## Crossover kinetics of ultraviolet organic oxidation

Ultraviolet light absorbed by water produces hydroxyl radicals, which attack dissolved acetone and are also consumed by bicarbonate. The competition between these two partners sets the acetone removal rate. The model below describes a uniform parcel of water that exchanges no matter with its surroundings, apart from the bicarbonate supply stated below.

### Model, conventions and result

Let $C$, $B$ and $R$ be the molar concentrations of acetone, bicarbonate and hydroxyl radicals. The two radical-consuming steps are

$$
\mathrm{OH^{\bullet}}+\text{acetone}\;\xrightarrow{\;k\;}\;\text{products},
\qquad
\mathrm{OH^{\bullet}}+\mathrm{HCO_3^-}\;\xrightarrow{\;k_b\;}\;\mathrm{CO_3^{\bullet -}}+\mathrm{H_2O}.
$$

Their rates, in moles of events per volume and time, are $kCR$ and $k_bBR$. The premises shared by both derivations are:

1. The lamp produces $G$ moles of free hydroxyl radicals per volume and time. $G$ is constant from $t=0$ on, when $C=C_0$ and $R=0$.
2. Each attack on acetone removes one acetone molecule and one radical. Acetone is lost in no other way.
3. Bicarbonate is replenished, so $B$ is constant. Each radical therefore meets a constant scavenging frequency $s=k_bB$.
4. Oxidation products take up no hydroxyl radicals, carbonate radicals attack no acetone, and hydroxyl radicals do not react with each other.

The ratio

$$
K=\frac{s}{k}=\frac{k_bB}{k}
$$

is a concentration. It is the acetone concentration at which acetone and bicarbonate compete equally for a radical. For radical lifetimes short compared with the treatment time, the result is

$$
\boxed{\,(C_0-C)+\frac{s}{k}\ln\frac{C_0}{C}=Gt\,}
$$

The right side is the radical dose, the amount of radicals produced per volume. The first term on the left is the part spent on acetone and the second is the part spent on bicarbonate. $C$ counts acetone itself, and carbon that remains in its oxidation products is not included.

### First derivation: a balance of radicals

The rate equations for the premises above are

$$
\frac{dC}{dt}=-kCR,\qquad
\frac{dR}{dt}=G-kCR-sR .
$$

Define the radical exposure

$$
\Phi(t)=\int_0^t R(t')\,dt' .
$$

**Exposure from acetone.** Division of the first equation by $C$ gives $d\ln C/dt=-kR$. Integration from $0$ to $t$ yields

$$
\ln\frac{C_0}{C}=k\Phi,\qquad\text{so}\qquad
\Phi=\frac1k\ln\frac{C_0}{C}.
$$

The logarithm thus measures the exposure that the acetone has received.

**Balance of radicals.** Integration of the second equation, with $R(0)=0$, gives

$$
R(t)=Gt-\int_0^t kCR\,dt'-s\Phi(t).
$$

By the first rate equation, the remaining integral is the acetone lost:

$$
\int_0^t kCR\,dt'=-\int_0^t\frac{dC}{dt'}\,dt'=C_0-C .
$$

Insertion of this integral and of $\Phi$ leads to

$$
Gt=(C_0-C)+\frac{s}{k}\ln\frac{C_0}{C}+R(t).
$$

No steady state has been assumed. This identity follows from the two rate equations at every time, and it differs from the boxed result by the radicals that are still present.

**Bound on the remaining radicals.** Since $kCR\ge 0$, the radical equation implies

$$
\frac{dR}{dt}+sR\le G .
$$

Multiplication by $e^{st}$ turns the left side into a total derivative:

$$
\frac{d}{dt}\left(Re^{st}\right)\le Ge^{st}.
$$

Integration from zero gives

$$
0\le R(t)\le\frac{G}{s}\left(1-e^{-st}\right)<\frac{G}{s}.
$$

Let $t_*$ be the time that the boxed result assigns to a concentration $C$, and let $t$ be the time at which the rate equations reach it. Their difference is $t-t_*=R(t)/G$, and therefore

$$
0\le t-t_*<\frac1s .
$$

The boxed result is early by less than one scavenging time $1/s$. If $k$ and $s$ grow without limit at fixed $K$, the difference vanishes and the result follows. $\square$

### Second derivation: the fates of single radicals

This route uses no differential equation for a concentration. It counts how many radicals are needed to remove the acetone molecules one after another.

**Chance of a successful attack.** Let the parcel have volume $V$ and write $\Omega=N_AV$. A parcel that contains $n$ acetone molecules has the acetone concentration $n/\Omega$. One radical then attacks acetone with the chance $kn/\Omega$ per unit time and bicarbonate with the chance $s$ per unit time. It survives to age $\tau$ with probability $e^{-(kn/\Omega+s)\tau}$. The probability that it ends on acetone is

$$
p_n=\int_0^\infty \frac{kn}{\Omega}\,e^{-(kn/\Omega+s)\tau}\,d\tau
=\frac{kn/\Omega}{kn/\Omega+s}
=\frac{n}{n+M},
\qquad M=\Omega K .
$$

The rate constants enter through their ratio $K$ alone. One can therefore first let $k$ and $s$ grow at fixed $K$ and fixed $V$. In this limit each radical meets its fate before the next one is formed, so $n$ is well defined for every radical.

**Radicals per removed molecule.** Let $X_n$ be the number of radicals used while the parcel contains $n$ acetone molecules, including the radical that removes one of them. The first $j-1$ radicals fail and the $j$-th succeeds with probability $(1-p_n)^{j-1}p_n$. This is a geometric distribution, with mean and variance

$$
\langle X_n\rangle=\frac1{p_n}=1+\frac Mn,\qquad
\operatorname{Var}X_n=\frac{1-p_n}{p_n^2}=\frac Mn+\frac{M^2}{n^2}.
$$

In the mean, one radical does the removal and $M/n$ radicals are lost to bicarbonate beforehand.

**Sum over removals.** To lower the number of acetone molecules from $N_0$ to $N\ge1$, the parcel passes through $n=N_0,N_0-1,\dots,N+1$. The total number of radicals $X$ has the mean

$$
\langle X\rangle=(N_0-N)+M\sum_{n=N+1}^{N_0}\frac1n .
$$

Because $1/x$ decreases, the sum lies between two integrals:

$$
\ln\frac{N_0+1}{N+1}<\sum_{n=N+1}^{N_0}\frac1n<\ln\frac{N_0}{N}.
$$

Now let $V$ grow, with $N_0/\Omega\to C_0$ and $N/\Omega\to C>0$. Both bounds tend to $\ln(C_0/C)$, and since $M/\Omega=K$,

$$
\frac{\langle X\rangle}{\Omega}\;\to\;(C_0-C)+K\ln\frac{C_0}{C}.
$$

**Fluctuations.** The $X_n$ are independent, so their variances add. With $\sum_{n=N+1}^{N_0} n^{-2}<1/N-1/N_0$ one finds

$$
\operatorname{Var}\frac X\Omega<
\frac1\Omega\left[K\ln\frac{N_0}{N}
+K^2\left(\frac{\Omega}{N}-\frac{\Omega}{N_0}\right)\right].
$$

The bracket tends to a finite value, so the variance tends to zero as $1/\Omega$. By Chebyshev's inequality, $X/\Omega$ converges in probability to the limit of its mean.

**From count to time.** Let the radicals be formed at equal intervals $1/(G\Omega)$. The number formed by time $t$ then differs from $G\Omega t$ by at most one, so $X/\Omega\to Gt$. Equating the two limits gives

$$
(C_0-C)+\frac sk\ln\frac{C_0}{C}=Gt .\qquad\square
$$

### The crossover

Differentiation of the result with respect to time gives $-(1+K/C)\,dC/dt=G$, or

$$
-\frac{dC}{dt}=G\,\frac{C}{C+K}.
$$

The two limits are

$$
-\frac{dC}{dt}\to G\quad(C\gg K),\qquad
-\frac{dC}{dt}\to\frac{kG}{s}\,C\quad(C\ll K).
$$

At high concentration the reaction is of zero order, because nearly every radical finds acetone. At low concentration it is of first order, because bicarbonate then fixes the radical concentration. The local order is

$$
\nu=\frac{d\ln(-dC/dt)}{d\ln C}=\frac{K}{C+K}.
$$

It equals the fraction of radicals that bicarbonate takes at that moment. At $C=K$ the order is $1/2$ and the removal rate is $G/2$.

The result can be solved for $C$. Division by $K$ and rearrangement give

$$
\frac CK+\ln\frac CK=\frac{C_0-Gt}{K}+\ln\frac{C_0}{K}.
$$

Exponentiation brings the left side to the form $We^W$ with $W=C/K$. With the principal branch $W_0$ of the Lambert function,

$$
C(t)=K\,W_0\!\left[\frac{C_0}{K}\exp\!\left(\frac{C_0-Gt}{K}\right)\right].
$$

For $C\ll K$ this becomes $C\simeq C_0e^{C_0/K}e^{-Gt/K}$. The late straight line of $\ln C$ against $t$ has the slope $-G/K$. Extended back to $t=0$, it meets the axis at $C_0e^{C_0/K}$, above the true initial concentration.

The result also has a linear form. With $L=\ln(C_0/C)$,

$$
\frac{C_0-C}{L}=G\,\frac tL-K .
$$

A plot of the left side against $t/L$ has slope $G$ and intercept $-K$. Such a plot determines the ratio $s/k$ but not $s$ and $k$ separately, since the result contains them through $K$ alone.

### A model calculation

Consider a model parcel with 0.01 $\mathrm{mol\,m^{-3}}$ of acetone and 0.02 $\mathrm{mol\,m^{-3}}$ of bicarbonate. The assumed rate constants are $k=$ 10⁵ $\mathrm{m^3\,mol^{-1}\,s^{-1}}$ and $k_b=$ 10⁴ $\mathrm{m^3\,mol^{-1}\,s^{-1}}$. The assumed radical production is $G=$ 10⁻⁴ $\mathrm{mol\,m^{-3}\,s^{-1}}$. All numbers that follow belong to this model.

The scavenging frequency is $s=$ 200 $\mathrm{s^{-1}}$, and the crossover concentration is $K=$ 0.00200 $\mathrm{mol\,m^{-3}}$. The table gives the treatment time, the fraction of the whole dose spent on bicarbonate, and the local order at the end of the treatment.

| $C/C_0$ | $t$ (s) | Dose fraction to bicarbonate | Local order $\nu$ |
|---|---|---|---|
| 0.5 | 63.9 | 0.217 | 0.286 |
| 0.1 | 136 | 0.338 | 0.667 |
| 0.01 | 191 | 0.482 | 0.952 |

The crossover lies between the first two rows. For the last row, bicarbonate accounts for 92.1 s of the treatment time, and this part is proportional to $B$. The late first-order rate constant is $G/K=$ 0.0500 $\mathrm{s^{-1}}$. The late line extends back to 148 times $C_0$ at $t=0$.

On a logarithmic scale the acetone concentration falls ever more steeply and merges with the late first-order line only well below $K$. The curves show $C(t)$ from the boxed result and the late line extended back to $t=0$, both for the model parcel with $C_0=$ 0.01 $\mathrm{mol\,m^{-3}}$, $B=$ 0.02 $\mathrm{mol\,m^{-3}}$ and the assumed rate constants and radical production held fixed. The horizontal line marks the crossover concentration $K$.

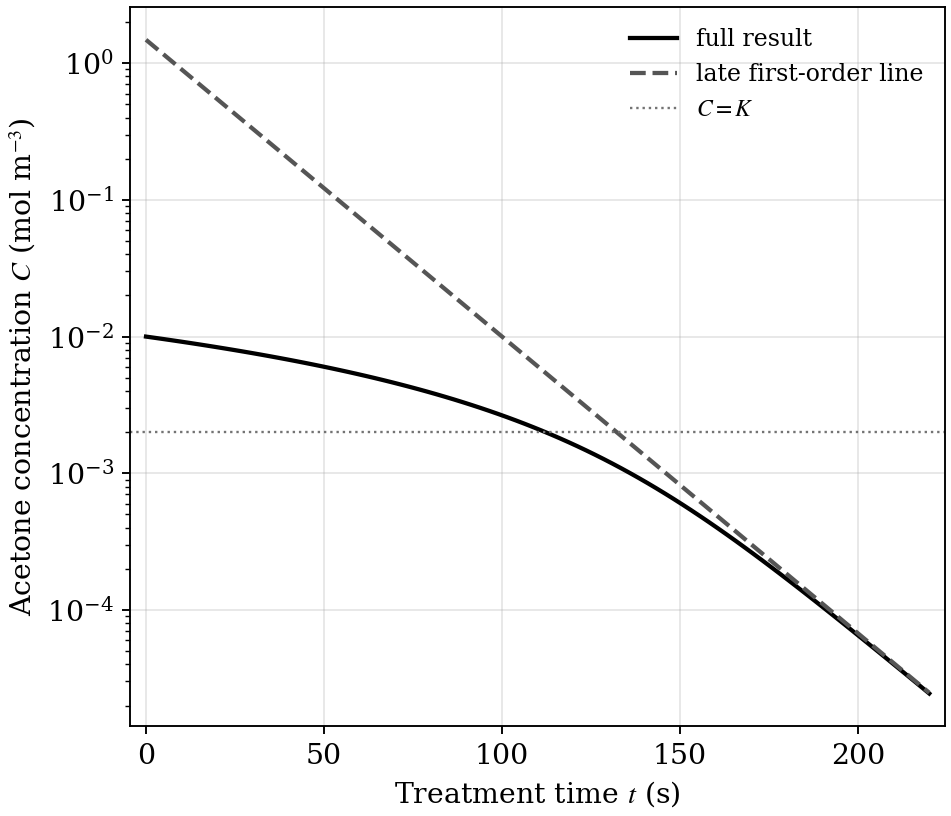

The first derivation bounds the timing error by $1/s=$ 5 ms, which is less than a thousandth of each time in the table.

### What each route assumes

Both routes use the four premises stated at the start. They differ in what they add.

**The balance of radicals** treats $C$ and $R$ as continuous concentrations that obey mass-action rate equations. It needs no steady state and no separation of radical fates. Short radical lifetimes enter at the end, when $R(t)$ is dropped, and the resulting time error is below $1/s$. This route contains no fluctuations.

**The count of single radicals** treats molecules as discrete and radical fates as random. It assumes that a radical has a constant chance of reaction per unit time with each partner, and that successive fates are independent for a given $n$. It takes the limit of short lifetimes first and the limit of large volume second. Equal spacing of the production events converts the count into time. This route bounds the fluctuations, but it gives no correction for a finite radical lifetime.

**The constant bicarbonate concentration** is a shared premise, and its effect can be calculated. Suppose that bicarbonate starts at $B_0$ and is not replenished. Then $dB/dt=-k_bBR$, and division by the acetone equation gives

$$
\frac{d\ln B}{d\ln C}=\frac{k_b}{k}=\beta,\qquad
B=B_0\left(\frac{C}{C_0}\right)^{\beta}.
$$

Each consumed radical now removes either one acetone molecule or one bicarbonate ion. With $R(t)$ dropped as before, the dose is

$$
Gt=(C_0-C)+B_0\left[1-\left(\frac C{C_0}\right)^{\beta}\right].
$$

For $\beta\ln(C_0/C)\ll1$ the bracket tends to $\beta\ln(C_0/C)$. Since $B_0\beta=K$ for the initial bicarbonate concentration, the boxed result returns. In the model parcel at $C/C_0=$ 0.1, the fraction 0.794 of the bicarbonate would remain. The treatment time would be 131 s, compared with 136 s for replenished bicarbonate. The time is shorter because the competing partner is itself consumed.